# Static electric properties as Taylor coefficients of the energy: a two-site defect in a gate oxide

## Problem

One electron is shared between the two sites of a model defect in a gate oxide. The premises are as follows.

- The sites carry orthonormal states $|1\rangle$ and $|2\rangle$ and lie at $-L\mathbf n/2$ and $+L\mathbf n/2$, where $\mathbf n$ is a unit vector. The position operator is diagonal in this basis.
- The electron has charge $-e$. A fixed charge $+e$ at the origin makes the defect neutral.
- The site energies are $-\varepsilon$ and $+\varepsilon$, and the hopping matrix element is $-t$ with $t>0$. Neither these parameters nor the sites and their states depend on the field.
- $\mathbf F$ is the static, uniform electric field at the defect. The defect is in its ground state, and SI units are used.

With Pauli matrices in the basis $|1\rangle,|2\rangle$, where $\sigma_z|1\rangle=+|1\rangle$, the zero-field Hamiltonian and the dipole operator are

$$
\hat H_0=-\varepsilon\,\sigma_z-t\,\sigma_x,\qquad
\hat{\boldsymbol\mu}=p\,\mathbf n\,\sigma_z,\qquad p=\frac{eL}{2}.
$$

In the field, $\hat H=\hat H_0-\hat{\boldsymbol\mu}\cdot\mathbf F$.

1. For a general Hamiltonian of this form in a finite basis, show that the expansions of the energy and of the dipole moment define the same tensors.
2. Find the ground-state energy of the defect, and from it the permanent dipole $\mu$, the polarizability $\alpha$ and the hyperpolarizabilities $\beta$ and $\gamma$.
3. Find the same four quantities from the ground-state vector, without differentiating the energy.
4. Compare the model with the general statement, and find the range of fields in which the series converge.
5. Evaluate the results for a field of 100 kV/cm along $\mathbf n$. Use the assumed parameters $L$ = 0.5 nm, $\varepsilon$ = 30 meV and $t$ = 40 meV.
6. Show that the two definitions of $\alpha$ can disagree for a state that is not an eigenstate.

## Solution

### 1. The general statement

Let $\hat H_0$ and $\hat\mu_i$ be Hermitian matrices that do not depend on the field, and let $E_0$ be a nondegenerate eigenvalue of $\hat H_0$. The indices $i,j,k,l$ are Cartesian, and repeated indices are summed.

The eigenvalue $E_0$ is a simple root of the characteristic polynomial, whose coefficients are polynomials in the $F_i$. By the implicit function theorem it continues to an analytic function $E(\mathbf F)$ near $\mathbf F=0$, with a normalized eigenvector that can be chosen smooth. In the Taylor convention, with the factorials written out, the property tensors are defined by

$$
E(\mathbf F)=E_0-\mu_iF_i-\frac12\alpha_{ij}F_iF_j-\frac16\beta_{ijk}F_iF_jF_k-\frac1{24}\gamma_{ijkl}F_iF_jF_kF_l-\cdots \tag{1}
$$

Each tensor is minus a derivative of $E$ at zero field. Partial derivatives commute, so each tensor is symmetric under every permutation of its indices.

For any smooth normalized state $\psi(\mathbf F)$, differentiate $\langle\hat H\rangle=\langle\psi|\hat H|\psi\rangle$. Write $\partial_i=\partial/\partial F_i$ and use $\partial_i\hat H=-\hat\mu_i$. Normalization gives $\mathrm{Re}\langle\partial_i\psi|\psi\rangle=0$, so

$$
\partial_i\langle\hat H\rangle=-\langle\hat\mu_i\rangle+2\,\mathrm{Re}\,\langle\partial_i\psi|\big(\hat H-\langle\hat H\rangle\big)|\psi\rangle . \tag{2}
$$

For an eigenstate the last term vanishes. What remains is the Hellmann–Feynman theorem, $\langle\hat\mu_i\rangle=-\partial_iE$.

The term of order $N$ in (1) contains $N$ field factors. By the symmetry of the tensor, differentiating each of them gives the same contribution, and $1/N!$ becomes $N/N!=1/(N-1)!$. Hence

$$
\langle\hat\mu_i\rangle(\mathbf F)=\mu_i+\alpha_{ij}F_j+\frac12\beta_{ijk}F_jF_k+\frac16\gamma_{ijkl}F_jF_kF_l+\cdots \tag{3}
$$

**The tensors in (3) are those of (1).** It follows that the derivatives of the dipole moment at zero field are symmetric in all indices, including the one that labels the dipole component.

### 2. The tensors from the energy

With a single basis state the energy is linear in the field and $\alpha=\beta=\gamma=0$. Two states are therefore the fewest that can give an induced dipole.

Let $f=\mathbf n\cdot\mathbf F$ be the field component along the defect. Then

$$
\hat H=-\begin{pmatrix}\varepsilon+pf & t\\ t & -(\varepsilon+pf)\end{pmatrix}.
$$

This matrix is traceless, and its square is $W^2$ times the unit matrix, where

$$
W=\sqrt{(\varepsilon+pf)^2+t^2}.
$$

Its eigenvalues are thus $\pm W$. Since $2W\ge 2t>0$, the ground state $E=-W$ is nondegenerate at every real field. Introduce

$$
W_0=\sqrt{\varepsilon^2+t^2},\qquad c=\frac{\varepsilon}{W_0},\qquad s=\frac{t}{W_0},\qquad x=\frac{pf}{W_0},
$$

so that $c^2+s^2=1$ and $E_0=-W_0$. The energy in closed form is

$$
E=-W_0\,g(x),\qquad g(x)=\sqrt{1+2cx+x^2}. \tag{4}
$$

Insert $u=2cx+x^2$ into the binomial series

$$
\sqrt{1+u}=1+\frac u2-\frac{u^2}{8}+\frac{u^3}{16}-\frac{5u^4}{128}+\cdots
$$

The coefficient of $x$ is $c$. Those of $x^2$, $x^3$ and $x^4$ are $(1-c^2)/2$, $(c^3-c)/2$ and $(-1+6c^2-5c^4)/8$. Each of these three contains the factor $1-c^2=s^2$, and

$$
E=-W_0\left[1+cx+\frac{s^2}{2}x^2-\frac{cs^2}{2}x^3+\frac{s^2(5c^2-1)}{8}x^4+\cdots\right]. \tag{5}
$$

Because $x$ is proportional to $n_iF_i$, comparison with (1) gives tensors that are products of $\mathbf n$ with itself:

$$
\mu_i=\mu\,n_i,\qquad \alpha_{ij}=\alpha\,n_in_j,\qquad \beta_{ijk}=\beta\,n_in_jn_k,\qquad \gamma_{ijkl}=\gamma\,n_in_jn_kn_l .
$$

The axial component of order $N$ is $N!\,p^N/W_0^{N-1}$ times the coefficient of $x^N$ in the bracket of (5):

$$
\boxed{\;\mu=pc,\qquad \alpha=\frac{p^2s^2}{W_0},\qquad \beta=-\frac{3p^3cs^2}{W_0^2},\qquad \gamma=\frac{3p^4s^2(5c^2-1)}{W_0^3}\;} \tag{6}
$$

### 3. The tensors from the dipole moment

Define an angle $\theta$ between $0$ and $\pi$ by

$$
\cos\theta=\frac{\varepsilon+pf}{W},\qquad \sin\theta=\frac tW .
$$

Then $\hat H=-W(\sigma_z\cos\theta+\sigma_x\sin\theta)$, and the normalized eigenvector with eigenvalue $-W$ is

$$
|\psi\rangle=\cos\frac\theta2\,|1\rangle+\sin\frac\theta2\,|2\rangle .
$$

The difference of the two site populations is $\langle\sigma_z\rangle=\cos^2(\theta/2)-\sin^2(\theta/2)=\cos\theta$. The dipole moment is therefore $\langle\hat{\boldsymbol\mu}\rangle=m\,\mathbf n$, with

$$
m=p\cos\theta=p\,\frac{c+x}{\sqrt{1+2cx+x^2}} . \tag{7}
$$

The binomial series for $(1+u)^{-1/2}$ gives

$$
\frac1{g(x)}=1-cx+\frac{3c^2-1}{2}x^2-\frac{5c^3-3c}{2}x^3+\cdots
$$

After multiplication by $c+x$, the coefficients of $x$, $x^2$ and $x^3$ are $1-c^2$, $3(c^3-c)/2$ and $(-1+6c^2-5c^4)/2$. Thus

$$
m=p\left[c+s^2x-\frac{3cs^2}{2}x^2+\frac{s^2(5c^2-1)}{2}x^3+\cdots\right]. \tag{8}
$$

According to (3), the coefficients of $1$, $f$, $f^2$ and $f^3$ are to be read as $\mu$, $\alpha$, $\beta/2$ and $\gamma/6$. With $x=pf/W_0$ this gives

$$
\mu=pc,\qquad \alpha=\frac{p^2s^2}{W_0},\qquad \frac\beta2=-\frac{3p^3cs^2}{2W_0^2},\qquad \frac\gamma6=\frac{p^4s^2(5c^2-1)}{2W_0^3}.
$$

**These are the four values in (6).**

### 4. Comparison with the general statement

**Agreement at every order.** Differentiating the closed form (4) gives

$$
-\frac{dE}{df}=p\,g'(x)=p\,\frac{c+x}{g(x)}=m,
$$

where the last equality is (7), which was obtained from the eigenvector. The Hellmann–Feynman theorem thus holds in the model at every real field, and the two expansions agree at all orders. Let $E^{(N)}$ be the term of order $f^N$ in the energy and $m^{(N-1)}$ the term of order $f^{N-1}$ in the dipole moment. Then

$$
-f\,m^{(N-1)}=N\,E^{(N)},\qquad N=1,2,3,\dots \tag{9}
$$

**The factor one half.** The energy shift differs from the interaction energy $-fm$, because the field also changes $\langle\hat H_0\rangle=E+fm$. The general series (1) and (3) predict

$$
\langle\hat H_0\rangle=E_0+\frac12\alpha f^2+\frac13\beta f^3+\frac18\gamma f^4+\cdots \tag{10}
$$

In the model, the eigenvector gives

$$
\langle\hat H_0\rangle=-\varepsilon\cos\theta-t\sin\theta=-W_0\,\frac{1+cx}{g(x)},
$$

and the expansion of this expression is (10) with the values (6). At second order the induced dipole lowers the energy by $\alpha f^2$, while distorting the state costs $\alpha f^2/2$. The sum is the term $-\alpha f^2/2$ of (1).

**Symmetry and signs.** For $\varepsilon=0$ the exchange of the sites, $\sigma_x$, commutes with $\hat H_0$ and reverses $\hat{\boldsymbol\mu}$. The energy is then even in $f$. Accordingly (6) gives $\mu=\beta=0$, together with $\alpha=p^2/t$ and $\gamma=-3p^4/t^3$.

For $\varepsilon>0$, both $\mu$ and $\alpha$ are positive and $\beta$ is negative. Since $5c^2-1=(4\varepsilon^2-t^2)/W_0^2$, the coefficient $\gamma$ is negative for $|\varepsilon|<t/2$ and positive for $|\varepsilon|>t/2$.

**Convergence.** As functions of complex $x$, the expressions (4) and (7) have branch points where $1+2cx+x^2=0$, that is, at

$$
x=-c\pm\mathrm i s .
$$

Both points have modulus one, and there are no other singularities at finite $x$. The series (5) and (8) therefore have the same radius of convergence. They converge for

$$
|f|<F_c=\frac{W_0}{p}
$$

and diverge for $|f|>F_c$, whereas the closed forms hold for every real $f$.

### 5. Numbers

All values in this part belong to the model with the assumed parameters. They give $p$ = 0.250 $e\,$nm, $W_0$ = 50 meV, $c$ = 0.600 and $s$ = 0.800. Equation (6) yields the axial components:

| Quantity | In units of $e$, nm and V | In SI units |
|---|---|---|
| $\mu$ | 0.150 $e\,$nm | 2.40 × 10⁻²⁹ C m |
| $\alpha$ | 0.800 $e\,$nm²/V | 1.28 × 10⁻³⁷ C m²/V |
| $\beta$ | −7.20 $e\,$nm³/V² | −1.15 × 10⁻⁴⁵ C m³/V² |
| $\gamma$ | 48 $e\,$nm⁴/V³ | 7.69 × 10⁻⁵⁴ C m⁴/V³ |

The radius of convergence is $F_c$ = 2000 kV/cm. At $f$ = 100 kV/cm the reduced field is $x$ = 0.0500, so both series converge. In the next table the energy terms come from (5) and the dipole terms from (8).

| $N$ | Tensor | $E^{(N)}$ in meV | $m^{(N-1)}$ in $e\,$nm | $-f\,m^{(N-1)}/E^{(N)}$ |
|---|---|---|---|---|
| 1 | $\mu$ | −1.50 | 0.150 | 1 |
| 2 | $\alpha$ | −0.0400 | 0.00800 | 2 |
| 3 | $\beta$ | 0.00120 | −3.60 × 10⁻⁴ | 3 |
| 4 | $\gamma$ | −2.00 × 10⁻⁵ | 8.00 × 10⁻⁶ | 4 |

The last column equals $N$, as (9) requires. The sums compare with the closed forms (4) and (7) as follows.

| | $E-E_0$ in meV | $m$ in $e\,$nm |
|---|---|---|
| Sum of the four terms | -1.53882000 | 0.15764800 |
| Closed form | -1.53882032 | 0.15764816 |
| Closed form minus sum | −3.2 × 10⁻⁷ | 1.6 × 10⁻⁷ |

Each remainder is smaller in magnitude than the last term kept.

The plot below extends the comparison to stronger fields, showing the closed form (7) for $m/p$ and the series (8) cut off after the terms in $\alpha$, $\beta$ and $\gamma$, with $L$ = 0.5 nm, $\varepsilon$ = 30 meV and $t$ = 40 meV held fixed. The partial sums follow the closed form at weak fields and depart from it as $|f|$ grows. Beyond $|f|=F_c$ = 2000 kV/cm the series diverges, while the exact dipole moment stays between $-p$ and $p$, the values for an electron localized on one site.

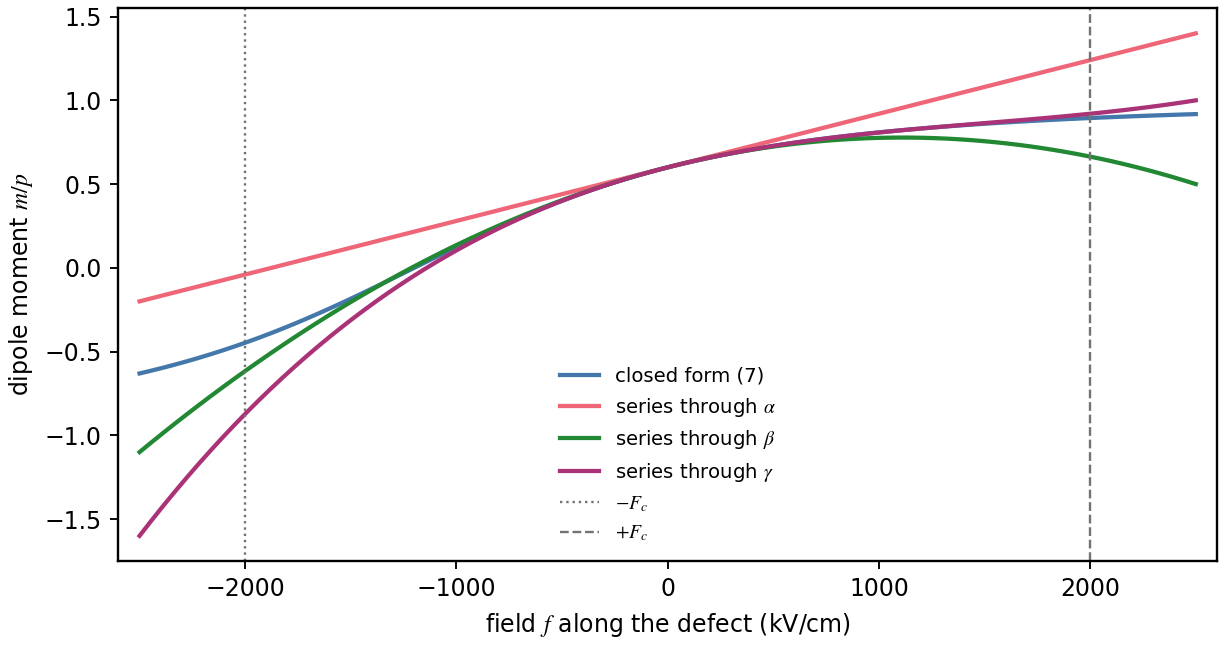

The energy shift separates into three contributions. The permanent dipole gives $-\mu f$ = -1.5000 meV, and the induced dipole gives $-(m-\mu)f$ = -0.0765 meV. The distortion of the state costs $\langle\hat H_0\rangle-E_0$ = 0.0377 meV. Together they make -1.5388 meV.

The polarizability can also be estimated from central differences at the fields $\pm f$. The series (1) and (3) give

$$
-\frac{E(f)+E(-f)-2E_0}{f^2}=\alpha+\frac{\gamma f^2}{12}+O(f^4),
$$

$$
\frac{m(f)-m(-f)}{2f}=\alpha+\frac{\gamma f^2}{6}+O(f^4).
$$

Evaluated with the closed forms, these quotients exceed $\alpha$ by the fractions 4.99 × 10⁻⁴ and 9.97 × 10⁻⁴, respectively. The leading corrections are $\gamma f^2/(12\alpha)$ = 5.00 × 10⁻⁴ and $\gamma f^2/(6\alpha)$ = 0.00100. The two estimates thus differ at a finite field, and both tend to the same $\alpha$ as $f\to0$.

### 6. A state that is not an eigenstate

Let $\theta_0$ be the zero-field angle, so that $\cos\theta_0=c$ and $\sin\theta_0=s$. From (7) and (8), $\cos\theta=c+s^2x+O(x^2)$, and hence $\theta=\theta_0-sx+O(x^2)$.

Now take a normalized trial state of the same form as $|\psi\rangle$, with $\theta$ replaced by

$$
\phi=\theta_0-\lambda sx,
$$

where $\lambda$ is a fixed real number. This state is the ground state at zero field, and its first-order response is $\lambda$ times that of the ground state. Its energy expectation value is $\tilde E=-(\varepsilon+pf)\cos\phi-t\sin\phi$, or

$$
\tilde E=-W_0\big[\cos(\lambda sx)+x\cos(\theta_0-\lambda sx)\big]
=-W_0\left[1+cx+\left(\lambda-\frac{\lambda^2}{2}\right)s^2x^2+\cdots\right].
$$

Its dipole moment is

$$
\tilde m=p\cos\phi=p\left[c+\lambda s^2x+\cdots\right].
$$

Reading a polarizability from each expansion, as in (1) and (3), gives

$$
\tilde\alpha_{\text{energy}}=\lambda(2-\lambda)\,\alpha,\qquad \tilde\alpha_{\text{dipole}}=\lambda\,\alpha .
$$

For $\lambda=1/2$ these are $3\alpha/4$ and $\alpha/2$. In general they differ by $\lambda(1-\lambda)\alpha$. The difference comes from the last term of (2), whose component along $\mathbf n$ is here

$$
\frac{d\tilde E}{df}+\tilde m=-\lambda(1-\lambda)\,\alpha f+O(f^2).
$$

The two polarizabilities agree if and only if $\lambda=0$ or $\lambda=1$. For $\lambda=0$ the state does not depend on the field, so the last term of (2) vanishes and both polarizabilities are zero. For $\lambda=1$ the state satisfies the eigenvalue equation through first order in the field, and both equal the $\alpha$ of (6).